# The projector-splitting integrator: exactness and robustness

**Conventions.** A complex $m_1\times m_2$ matrix $A(t)$ obeys $\dot A=F(t,A)$. A two-particle wave function on a product grid is such a matrix, with one index for each particle. The inner product is $\operatorname{tr}(A^\dagger A')$, and $\|\cdot\|$ is its norm, the Frobenius norm. Multiplying by an orthogonal projector, from either side, does not increase this norm. We approximate $A$ by a matrix of rank $r<\min(m_1,m_2)$,

$$Y=USV^\dagger,\qquad U^\dagger U=V^\dagger V=1_r .$$

The $r\times r$ matrix $S$ is invertible but need not be diagonal. Its singular values are $\sigma_1\ge\dots\ge\sigma_r>0$. We write $P=UU^\dagger$ and $Q=VV^\dagger$.

**Why the projector has three terms.** A variation of the factors gives

$$\delta Y=\delta U\,SV^\dagger+U\,\delta S\,V^\dagger+US\,\delta V^\dagger .$$

Each term has $U$ on its left or $V^\dagger$ on its right, so $(1-P)\,\delta Y\,(1-Q)=0$. Conversely, for any matrix $Z$ choose

$$\delta S=U^\dagger ZV,\qquad \delta U=(1-P)ZVS^{-1},\qquad \delta V=(1-Q)Z^\dagger U(S^{-1})^\dagger . \tag{1}$$

These variations preserve orthonormality to first order, because $U^\dagger\delta U=V^\dagger\delta V=0$. They give

$$\delta Y=(1-P)ZQ+PZQ+PZ(1-Q)=Z-(1-P)Z(1-Q).$$

The tangent space of the rank-$r$ manifold therefore consists of the matrices with $(1-P)Z(1-Q)=0$. The map $Z\mapsto(1-P)Z(1-Q)$ is self-adjoint and idempotent, so it extracts the normal part. Its complement is the orthogonal projector onto the tangent space:

$$\mathcal P_Y(Z)=ZVV^\dagger-UU^\dagger ZVV^\dagger+UU^\dagger Z . \tag{2}$$

The first and third terms both contain the block $PZQ$, and the minus sign removes the double count.

The Dirac–Frenkel variational principle selects the tangent vector $\dot Y$ that minimises $\|\dot Y-F(t,Y)\|$. This is the orthogonal projection,

$$\dot Y=\mathcal P_Y\big(F(t,Y)\big). \tag{3}$$

Setting $Z=F$ in (1) gives equations of motion for the factors, and two of them contain $S^{-1}$.

**Where the curvature $1/\sigma_r$ comes from.** Let $u,v$ be the singular vectors that belong to $\sigma_r$. Take unit vectors $u',v'$ with $Pu'=0$ and $Qv'=0$, and replace the term $\sigma_r uv^\dagger$ of $Y$ by

$$\sigma_r(u\cos\theta+u'\sin\theta)(v\cos\theta+v'\sin\theta)^\dagger .$$

This curve stays on the manifold. At $\theta=0$ its velocity is $\sigma_r(u'v^\dagger+uv'^\dagger)$, with squared norm $2\sigma_r^2$. Its acceleration is $2\sigma_r(u'v'^\dagger-uv^\dagger)$, whose normal part has norm $2\sigma_r$. The normal curvature is the ratio

$$\kappa=\frac{2\sigma_r}{2\sigma_r^2}=\frac1{\sigma_r}.$$

Moreover, $u'v'^\dagger$ is normal at $\theta=0$ and tangent at $\theta=\pi/2$, although these two points are a distance $\sqrt2\,\sigma_r$ apart. A Lipschitz constant of $Y\mapsto\mathcal P_Y$ is thus at least $1/(\sqrt2\,\sigma_r)$. The proofs below avoid this constant by never comparing tangent projectors at different points.

**What one step does.** To go from $Y_0=U_0S_0V_0^\dagger$ at $t_0$ to $t_1=t_0+h$, integrate the three terms of (2) one after another, each over the whole interval.

1. **K step.** Solve $\dot K=F(t,KV_0^\dagger)V_0$ from $K(t_0)=U_0S_0$. Factor $K(t_1)=U_1\hat S$ by a QR decomposition.
2. **S step.** Solve $\dot S=-U_1^\dagger F(t,U_1SV_0^\dagger)V_0$ from $S(t_0)=\hat S$, and call the result $\tilde S$.
3. **L step.** Solve $\dot L=F(t,U_1L^\dagger)^\dagger U_1$ from $L(t_0)=V_0\tilde S^\dagger$. Factor $L(t_1)=V_1S_1^\dagger$.

The new approximation is $Y_1=U_1S_1V_1^\dagger$. No matrix is inverted. If $K(t_1)$ or $L(t_1)$ has rank below $r$, the orthonormal factor is completed by further orthonormal columns, so the step remains defined.

Put $P_1=U_1U_1^\dagger$ and $Q_0=V_0V_0^\dagger$. The full matrices $Y_K=KV_0^\dagger$, $Y_S=U_1SV_0^\dagger$ and $Y_L=U_1L^\dagger$ then obey

$$\dot Y_K=F(t,Y_K)Q_0,\qquad \dot Y_S=-P_1F(t,Y_S)Q_0,\qquad \dot Y_L=P_1F(t,Y_L). \tag{4}$$

They lead in turn from $Y_0$ to $Y_a$, from $Y_a$ to $Y_b$, and from $Y_b$ to $Y_1$. The point $Y_a=U_1\hat SV_0^\dagger$ has the column projector $P_1$ and the row projector $Q_0$. **All three equations in (4) therefore use the projectors of the single point $Y_a$.**

**Why a rank-$r$ matrix is reproduced exactly.** Let $A(t)$ be a given differentiable path and take $F=\dot A(t)$, independent of $Y$. The equations (4) integrate in terms of the increment $\Delta A=A(t_1)-A(t_0)$:

$$Y_a=Y_0+\Delta A\,Q_0,\qquad Y_b=Y_a-P_1\Delta A\,Q_0,\qquad Y_1=Y_b+P_1\Delta A .$$

Since $P_1Y_a=Y_a$, the second relation becomes $Y_b=P_1(Y_a-\Delta A\,Q_0)=P_1Y_0$. Hence

$$Y_1=P_1(Y_0+\Delta A). \tag{5}$$

Now assume that $A(t)$ has rank $r$ and that $Y_0=A(t_0)$. Write $A(t_1)=U'S'V'^\dagger$, and assume also that the overlap $V'^\dagger V_0$ is invertible. The K step gives

$$K(t_1)=(Y_0+\Delta A)V_0=U'S'\,(V'^\dagger V_0).$$

The matrix that multiplies $U'$ is invertible, so $K(t_1)$ has the same column space as $U'$. Thus $P_1=U'U'^\dagger$, and (5) becomes

$$Y_1=A(t_1). \tag{6}$$

By induction, the same holds after any number of steps that satisfy the overlap condition. The size of $\sigma_r$ has not entered.

**Why the overlap condition is needed.** Take $r=1$, $A(t_0)=\operatorname{diag}(1,0)$ and $A(t_1)=\operatorname{diag}(0,1)$. Then $K(t_1)=0$, the choice $U_1=(1,0)^T$ is admissible, and (5) gives $Y_1=0$. The row space of a continuous matrix of constant rank varies continuously, so a sufficiently short step meets the condition.

**Why the order matters.** Under the premises of (6), do the L step before the S step. It ends at $Y_a+P_1\Delta A=A(t_1)+P_1\Delta A\,Q_0$, which has a new row projector $Q'$. The S step then subtracts $P_1\Delta A\,Q'$ and leaves the error

$$P_1\Delta A\,(Q_0-Q').$$

For an example, take $2\times2$ matrices whose second row vanishes and whose first row goes from $(1,0)$ to $(2,1)$. The L step ends at the row $(3,1)$, and the final error is the row $(-1/5,-2/5)$. The order K, L, S therefore lacks property (6).

**Premises of the general error bound.** Let $F$ now depend on $Y$, and let the solution have any rank. Take $n$ steps of length $h$, with $T=nh$, and assume the following.

- **(a)** $\|F(t,Y)-F(t',Y')\|\le\ell\,\|Y-Y'\|+b\,|t-t'|$.
- **(b)** $\|F\|\le B$ along the three substeps, and along the solution of the full equation over one step from each computed point.
- **(c)** In each step, $F_*=F(t_0+h/2,Y_a)$ satisfies $\|(1-P_1)F_*(1-Q_0)\|\le\varepsilon$.

Premise (c) bounds the part of $F$ that (3) discards. It holds if the normal part of $F$ is at most $\varepsilon$ at all rank-$r$ matrices in an open set containing the points $Y_a$. This includes a singular $\hat S$: approach it by invertible matrices at fixed $U_1$ and $V_0$, and use the continuity of $F$.

**The error of one step.** Put $s=t-t_0$, and let $X(s)$ solve the full equation with $X(0)=Y_0$. Denote by $F_K,F_S,F_L,F_X$ the values of $F$ along $Y_K,Y_S,Y_L,X$. Integrating (4) and the full equation gives

$$Y_1-Y_0=\int_0^h\big(F_KQ_0-P_1F_SQ_0+P_1F_L\big)\,ds,\qquad X(h)-Y_0=\int_0^hF_X\,ds .$$

If all four values were $F_*$, the first integrand would be $F_*-(1-P_1)F_*(1-Q_0)$, by the algebra that led to (2). Adding and subtracting $F_*$ in each term therefore yields

$$Y_1-X(h)=-h\,(1-P_1)F_*(1-Q_0)+D, \tag{7}$$

$$D=\int_0^h\Big[(F_K-F_*)Q_0-P_1(F_S-F_*)Q_0+P_1(F_L-F_*)-(F_X-F_*)\Big]ds .$$

By (b), each of the four paths moves with speed at most $B$. The path $Y_K$ ends at $Y_a$ and $Y_S$ starts there, while $Y_L$ and $X$ start within $Bh$ of it. Consequently

$$\|Y_K-Y_a\|\le B(h-s),\qquad \|Y_S-Y_a\|\le Bs,$$

$$\|Y_L-Y_a\|\le B(h+s),\qquad \|X-Y_a\|\le B(h+s).$$

The four bounds add up to $B(3h+2s)$. Premise (a) then gives

$$\|D\|\le\int_0^h\Big[\ell B(3h+2s)+4b\,\big|s-\tfrac h2\big|\Big]ds=(4\ell B+b)h^2 .$$

Together with (c) and (7), this bounds the local error:

$$\|Y_1-X(h)\|\le h\varepsilon+(4\ell B+b)h^2 . \tag{8}$$

No step of this argument requires $P_1$ to be close to $P_0=U_0U_0^\dagger$.

**From one step to many.** Let $d_k=\|Y_k-A(t_k)\|$. By Gronwall's inequality and (a), the distance between two solutions of the full equation grows by at most a factor $e^{\ell h}$ in one step. Inserting the full solution that starts at $Y_k$ and using the triangle inequality gives

$$d_{k+1}\le e^{\ell h}d_k+h\varepsilon+(4\ell B+b)h^2 .$$

Iteration produces a geometric sum. Because $e^{\ell h}-1\ge\ell h$,

$$h\sum_{k=0}^{n-1}e^{k\ell h}=h\,\frac{e^{\ell T}-1}{e^{\ell h}-1}\le\frac{e^{\ell T}-1}{\ell}.$$

The global bound is therefore

$$\boxed{d_n\le e^{\ell T}d_0+c_1\varepsilon+c_2h,\qquad c_1=\frac{e^{\ell T}-1}{\ell},\qquad c_2=(4\ell B+b)\,c_1} \tag{9}$$

with $c_1=T$ for $\ell=0$. The first term vanishes if $Y_0=A(t_0)$. The constants are fixed by $\ell$, $b$, $B$ and $T$, and no singular value appears in them.

**What changes for the Schrödinger equation.** Set $\hbar=1$ and $F=-i\mathcal HY$, where $\mathcal H$ is a time-independent Hermitian operator on matrices, and let $\|Y_0\|=1$. Each equation in (4) has the form $\dot Y=\mp i\,\Pi\mathcal H\Pi\,Y$. Here $\Pi$ is a fixed orthogonal projector, and $\Pi Y=Y$ throughout the substep. Since $\Pi\mathcal H\Pi$ is Hermitian, each substep conserves the norm.

We may thus take $b=0$ and $\ell=B=\Lambda$, the largest modulus of an eigenvalue of $\mathcal H$. The full evolution is unitary, so the factor $e^{\ell h}$ in the recursion is replaced by 1, and

$$d_n\le d_0+T\,(\varepsilon+4\Lambda^2h). \tag{10}$$

**Illustration: H⁻ on a radial grid.** Use atomic units and a fixed nucleus of charge $q=1$, and restrict both electrons to s waves. The spatial function is then $\psi(r_1,r_2)/(4\pi r_1r_2)$, and the angular average of the repulsion is $1/\max(r_1,r_2)$. Assume a model grid of 8 points $r_i=ia$, with spacing $a$ equal to 1 bohr and with $\psi=0$ at $0$ and $9a$. All numbers below belong to this model. With $A_{ij}=a\,\psi(r_i,r_j)$,

$$(\mathcal HA)_{ij}=(H_1A+AH_1)_{ij}+\frac{A_{ij}}{\max(r_i,r_j)},$$

$$(H_1)_{ij}=\Big(\frac1{a^2}-\frac q{r_i}\Big)\delta_{ij}-\frac{\delta_{i,j+1}+\delta_{i+1,j}}{2a^2}.$$

Diagonalisation gives $\Lambda$ = 3.61 hartree. The one-electron terms have no normal part, because $Y(1-Q)=0$ and $(1-P)Y=0$. The repulsion is thus the sole source of $\varepsilon$, and (c) can be met with $\varepsilon\le1/a$ whatever the singular values are.

Let $v_1,v_2$ be the two lowest normalised real eigenvectors of $H_1$. Take $r=2$ and the symmetric (singlet) initial function

$$Y_0=\sqrt{1-\sigma^2}\;v_1v_1^T-\sigma\,v_2v_2^T ,$$

with three assumed values of $\sigma=\sigma_2$. We make one K, S, L step of length $h$ = 0.01 atomic units of time and compare it with $X(h)=e^{-i\mathcal Hh}Y_0$. In the table, $\varepsilon$ is the norm in (c), evaluated at the computed $Y_a$.

| $\sigma_2$ | curvature $1/\sigma_2$ | $\lVert P_1-P_0\rVert$ | $h\varepsilon$ | $\lVert Y_1-X(h)\rVert$ | bound (8) |
|---|---|---|---|---|---|
| 0.1 | 10 | 0.00744 | 9.50 × 10⁻⁴ | 9.50 × 10⁻⁴ | 0.00617 |
| 0.001 | 1000 | 0.638 | 8.31 × 10⁻⁴ | 8.31 × 10⁻⁴ | 0.00605 |
| 10⁻⁸ | 1.00 × 10⁸ | 1.12 | 2.84 × 10⁻⁴ | 2.84 × 10⁻⁴ | 0.00550 |

In each row the error lies below the bound and agrees with $h\varepsilon$ to within a tenth, so the first term of (7) dominates. In the last row the column projector changes by an amount of order one within the step. The error there is nevertheless smaller than in the first row, although the curvature is 1.00 × 10⁷ times larger.

As $\sigma_2$ decreases at fixed $r=2$ and $h$ = 0.01, the curvature $1/\sigma_2$ in the figure grows without limit, and the projector change, marked for the three computed steps, rises to order one. The errors of these steps stay below the horizontal line at $h/a+4\Lambda^2h^2$ = 0.0152, which is the bound (8) with $\varepsilon=1/a$ and holds for every $\sigma_2$.

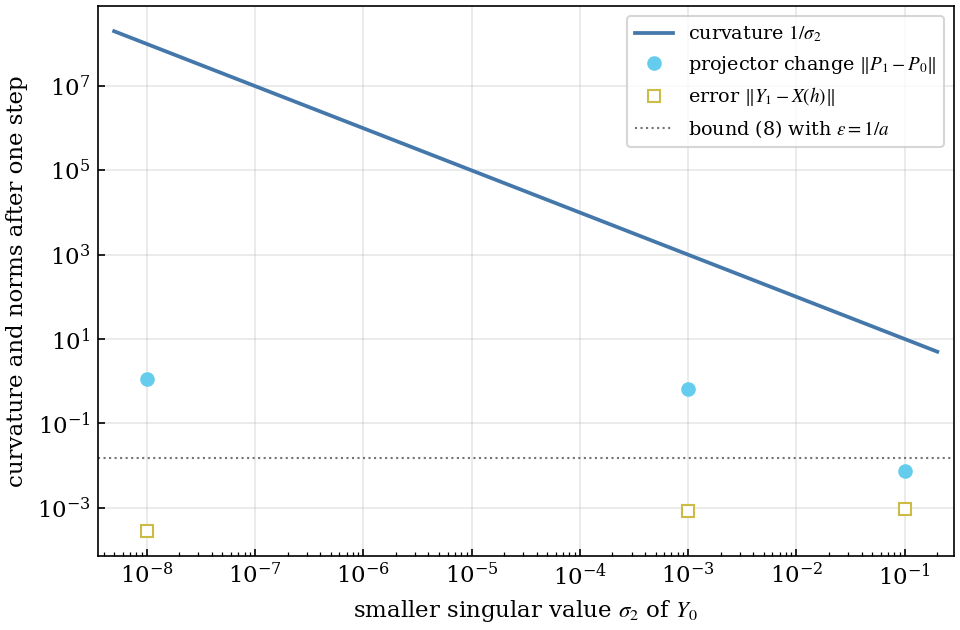

To check (6) on the same grid, keep $\sigma$ = 10⁻⁸ and define a rank-2 path $A(t)$ by the formula for $Y_0$, with $v_1,v_2$ following the eigenvectors of $H_1$ as $q$ falls from 1 to 1/2. The overlap between the end points has $|\det(V'^\dagger V_0)|$ = 0.929, so it is invertible, and the increment has norm 0.619. A single K, S, L step with this increment reproduces the final matrix with a numerical error below 10⁻¹⁰, which is less than its smaller nonzero singular value.